**What is to be shown.** Let $F=\frac{i}{\hbar}[H,h]$ be the flux operator, where $h$ is 1 on the product side of a dividing surface and 0 on the reactant side. For a reference inverse temperature $\beta_0$ write

$$F_{\beta_0}=e^{-\beta_0H/2}\,F\,e^{-\beta_0H/2}=\sum_m f_m|f_m\rangle\langle f_m| .$$

The cumulative reaction probability is then

$$N(E)=\tfrac12 e^{2\beta_0E}\sum_{mn}f_mf_n\,|D_{nm}(E)|^2,\qquad D_{nm}(E)=\int_{-\infty}^{\infty}\!dt\,e^{iEt/\hbar}\langle f_n|e^{-iHt/\hbar}|f_m\rangle. \tag{1}$$

**Premises.** $H$ is Hermitian and bounded below. Far from the saddle it splits into free motion along a reaction coordinate and discrete internal states. At the energy $E$ there are finitely many open channels, no channel threshold and no bound state. The eigenvector expansion of $F_{\beta_0}$ exists, and its sums converge. $S$ is the unitary scattering matrix (first index outgoing, second incoming), and $N(E)=\sum_{p,r}|S_{pr}(E)|^2$ over product channels $p$ and reactant channels $r$.

## Comment 1: where the factor ½ comes from

Take scattering states with $\langle E'\beta|E\alpha\rangle=\delta(E-E')\delta_{\alpha\beta}$, labelled by their incoming channel. A channel wave of speed $v$ then has the amplitude $(2\pi\hbar v)^{-1/2}$ and carries the flux $1/(2\pi\hbar)$.

The dividing surface may be moved far into the product region. The change in $F$ is $\frac{i}{\hbar}[H,\Delta h]$, with $\Delta h$ confined to a finite stretch of the reaction coordinate. Between two states of the same energy its matrix element is $\frac{i}{\hbar}(E-E)\langle E\beta|\Delta h|E\alpha\rangle=0$.

At the distant surface closed channels have decayed, and different open channels are orthogonal. In one channel the cross term between $e^{-iks}$ and $e^{iks}$ vanishes, because the current form $\phi^*\psi'-\phi'^*\psi$ gives $ik\,e^{2iks}-ik\,e^{2iks}$. What remains is outgoing minus incoming flux. With $\Pi$ the projector on product channels,

$$2\pi\hbar\,\langle E\beta|F|E\alpha\rangle=M_{\beta\alpha},\qquad M=S^\dagger\Pi S-\Pi .$$

Both $S^\dagger\Pi S$ and $\Pi$ are projectors of rank $n_p$, the number of open product channels. Hence

$$\operatorname{Tr}M^2=2n_p-2\sum_{p,p'}|S_{pp'}|^2=2\sum_{p,r}|S_{pr}|^2=2N(E),$$

where the middle step uses the unit norm of each product row of $S$. Since $\delta(E-H)=\sum_\alpha|E\alpha\rangle\langle E\alpha|$,

$$N(E)=\tfrac12(2\pi\hbar)^2\operatorname{Tr}[F\,\delta(E-H)\,F\,\delta(E-H)]. \tag{2}$$

The ½ appears because the trace counts reaction in both directions.

## Comment 2: why the exponent is $2\beta_0E$

Inside the trace, $\delta(E-H)$ turns any function of $H$ beside it into a number. Therefore

$$\delta(E-H)=e^{\beta_0E}\,e^{-\beta_0H/2}\,\delta(E-H)\,e^{-\beta_0H/2}.$$

Put this in for both delta functions. The half exponentials then surround each $F$, and

$$N(E)=\tfrac12(2\pi\hbar)^2e^{2\beta_0E}\operatorname{Tr}[F_{\beta_0}\delta(E-H)F_{\beta_0}\delta(E-H)].$$

Insert the eigenvector expansion. The trace becomes $\sum_{mn}f_mf_n|\langle f_n|\delta(E-H)|f_m\rangle|^2$, because $\delta(E-H)$ is Hermitian. Finally,

$$2\pi\hbar\,\delta(E-H)=\int_{-\infty}^{\infty}dt\,e^{i(E-H)t/\hbar},$$

so $2\pi\hbar\langle f_n|\delta(E-H)|f_m\rangle=D_{nm}(E)$. This is equation (1).

## Comment 3: one reaction coordinate gives two flux eigenstates

For $H_1=p^2/2m+V(s)$ and a dividing point $s=0$,

$$\langle\phi|F|\psi\rangle=\frac{\hbar}{2im}\big[\phi^*\psi'-\phi'^*\psi\big]_{s=0}.$$

Let $K(s,q;\beta)=\langle s|e^{-\beta H_1}|q\rangle$, and define the real functions $a(s)=K(s,0;\beta_0/2)$ and $b(s)=\partial_qK(s,q;\beta_0/2)|_{q=0}$. Then

$$F_{\beta_0}=\frac{\hbar}{2im}\big(|a\rangle\langle b|-|b\rangle\langle a|\big).$$

For even $V$, $a$ is even and $b$ is odd, so they are orthogonal. In the normalised basis $(\hat a,\hat b)$ the operator is

$$\lambda\begin{pmatrix}0&-i\\ i&0\end{pmatrix},\qquad \lambda=\frac{\hbar}{2m}\|a\|\,\|b\|,$$

with eigenvalues $\pm\lambda$ and eigenstates $|\pm\rangle=(\hat a\pm i\hat b)/\sqrt2$.

Let $A$ and $B$ be the time integrals of (1) taken in $\hat a$ and $\hat b$. The mixed integral vanishes by parity. Thus $D_{++}=D_{--}=(A+B)/2$ and $D_{+-}=D_{-+}=(A-B)/2$, and (1) becomes

$$N_1(E)=\tfrac12e^{2\beta_0E}\lambda^2\cdot2\left[\frac{(A+B)^2}{4}-\frac{(A-B)^2}{4}\right]=e^{2\beta_0E}\lambda^2AB. \tag{3}$$

The terms with $f_mf_n<0$ supply the subtraction, so both signs must be retained together.

## Comment 4: the parabolic barrier, worked through

Let $V=V_0-\frac12m\omega^2s^2$. This potential is not bounded below, so here the thermal operator is defined by its kernel. With $u=\hbar\beta\omega$ and $0<u<\pi$,

$$K(s,q;\beta)=e^{-\beta V_0}\sqrt{\frac{m\omega}{2\pi\hbar\sin u}}\;\exp\!\left[-\frac{m\omega}{2\hbar\sin u}\big((s^2+q^2)\cos u-2sq\big)\right].$$

It satisfies $\partial_\beta K=-H_1K$ and tends to $\delta(s-q)$ as $\beta\to0$. From here on $u=\hbar\beta_0\omega$. At half the inverse temperature $\cot(u/2)>0$, so $a$ and $b$ are normalisable. Composition of kernels gives

$$\|a\|^2=K(0,0;\beta_0),\qquad \|b\|^2=\partial_s\partial_qK|_{0}=\frac{m\omega}{\hbar\sin u}K(0,0;\beta_0),$$

$$\lambda=\frac{\omega\,e^{-\beta_0V_0}}{2\sqrt{2\pi}\,\sin u}.$$

Real time replaces $u$ by $u+i\omega t$. With $\tau=\omega t$ and $x=(E-V_0)/\hbar\omega$ this gives $A=I_{1/2}/\omega$ and $B=I_{3/2}/\omega$, where

$$I_p=\int_{-\infty}^{\infty}d\tau\,e^{ix\tau}\left[\frac{\sin u}{\sin(u+i\tau)}\right]^p .$$

Shift the contour to $\tau=y+i(u-\pi/2)$. On the way the sine has the form $\sin(u'+iy)$ with $0<u'<\pi$. Its real part $\sin u'\cosh y$ is positive, so no zero or branch cut is crossed, and the ends vanish by exponential decay. Hence

$$I_p=\sin^pu\;e^{x(\pi/2-u)}\int_{-\infty}^{\infty}\frac{e^{ixy}\,dy}{\cosh^py}=\sin^pu\;e^{x(\pi/2-u)}\,\frac{2^{p-1}}{\Gamma(p)}\left|\Gamma\!\left(\frac{p+ix}{2}\right)\right|^2 .$$

The last integral is a beta function in the variable $e^{2y}/(1+e^{2y})$. Multiply the cases $p=\frac12$ and $p=\frac32$. The duplication formula, together with $|\Gamma(\frac12+ix)|^2=\pi/\cosh\pi x$, gives

$$I_{1/2}I_{3/2}=\sin^2u\;e^{x(\pi-2u)}\,\frac{4\pi}{\cosh\pi x}.$$

Equation (3) then yields

$$N_1(E)=\frac{e^{2ux}}{8\pi\sin^2u}\,I_{1/2}I_{3/2}=\frac{e^{\pi x}}{2\cosh\pi x}=\frac{1}{1+e^{-2\pi x}} .$$

This is the transmission probability of the parabolic barrier. The reference temperature has cancelled.

## Comment 5: what truncation removes at a separable saddle

Let $H=H_1+H_\perp$ with $H_\perp|n\rangle=\varepsilon_n|n\rangle$, and let the dividing surface depend on $s$ alone. The thermal flux operator is then a product of the one-dimensional operator and $e^{-\beta_0H_\perp}$. Its nonzero eigenvalues and their eigenstates are

$$f_{n\pm}=\pm\lambda e^{-\beta_0\varepsilon_n},\qquad |\pm\rangle|n\rangle .$$

The time integrals are diagonal in $n$, and each is the one-dimensional integral at energy $E-\varepsilon_n$. The prefactors combine as $e^{2\beta_0E}e^{-2\beta_0\varepsilon_n}=e^{2\beta_0(E-\varepsilon_n)}$, so

$$N(E)=\sum_nN_1(E-\varepsilon_n).$$

Now retain a set $\mathcal K$ of transverse states, each with both signs. The error at fixed energy is

$$\Delta N(E)=\sum_{n\notin\mathcal K}N_1(E-\varepsilon_n). \tag{4}$$

No Boltzmann factor survives in (4). A small discarded eigenvalue therefore does not by itself mean a small error in $N(E)$.

The partition function enters through the thermal rate constant $k$, which obeys $k(\beta)Q_r(\beta)=(2\pi\hbar)^{-1}\int dE\,e^{-\beta E}N(E)$ with $Q_r$ the reactant partition function. Shifting the energy variable in each term takes out a factor $e^{-\beta\varepsilon_n}$ and leaves a common integral. For the parabola that integral converges when $\hbar\beta\omega<2\pi$. The relative error of the rate constant is thus

$$\frac{\Delta k}{k}=\frac{\sum_{n\notin\mathcal K}e^{-\beta\varepsilon_n}}{Q^\ddagger(\beta)},\qquad Q^\ddagger(\beta)=\sum_ne^{-\beta\varepsilon_n}. \tag{5}$$

This is the missing fraction of the activated-complex partition function at the temperature of the rate. At $\beta=\beta_0$ it also equals the discarded fraction of $\sum|f_m|$.

## Comment 6: numbers for a model of H₂ over the bridge site of Cu(111)

Consider a model in which the copper surface is rigid and the molecular centre stays laterally above the bridge site. The height, the bond length and two angles remain. Around one saddle, with the nuclei treated as distinguishable, they are taken as one parabolic reaction coordinate and three harmonic transverse modes, all separable.

The assumed barrier quantum is $\hbar\omega=$ 100 meV. The assumed transverse quanta are 200 meV (stretch), 120 meV (tilt) and 70 meV (azimuthal motion). The results below belong to this model.

At the reference temperature 600 K, $u=$ 1.93, which is below $\pi$. Retain the four lowest transverse states, with quantum numbers (stretch, tilt, azimuth) equal to $(0,0,0)$, $(0,0,1)$, $(0,1,0)$ and $(0,0,2)$. With both signs these are eight flux eigenstates.

Measured from the transverse ground state, the retained part of the partition function is 1.423 out of 1.527. By (5), the rate constant at 600 K is too low by 6.79 percent.

Now take two fixed energies, measured from $V_0$ plus the transverse zero-point energy:

| Energy above this threshold (meV) | Full $N(E)$ | Retained $N(E)$ | Missing (percent) |
|---|---|---|---|
| 100 | 2.169 | 2.163 | 0.303 |
| 300 | 11.40 | 4.000 | 64.9 |

The same eight eigenstates give an error below the thermal one at the first energy and above it at the second. At fixed energy the error follows (4), and after thermal averaging it follows (5).

The missing part of $N(E)$ at each fixed energy is compared with the error of the rate constant at 600 K, which is the horizontal line. The same four transverse states are retained throughout, with $\hbar\omega=$ 100 meV and transverse quanta of 200, 120 and 70 meV. The fixed-energy error is negligible near the threshold, rises with energy and crosses the thermal error between the two energies of the table.

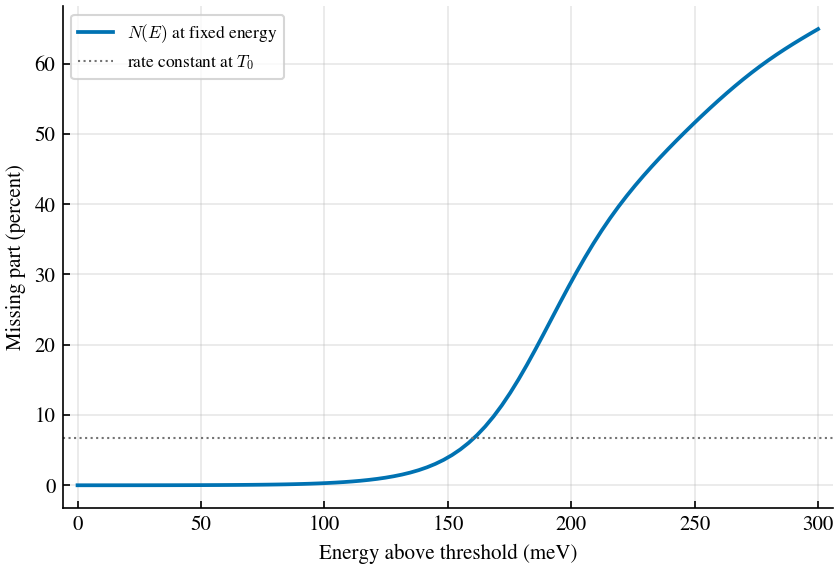

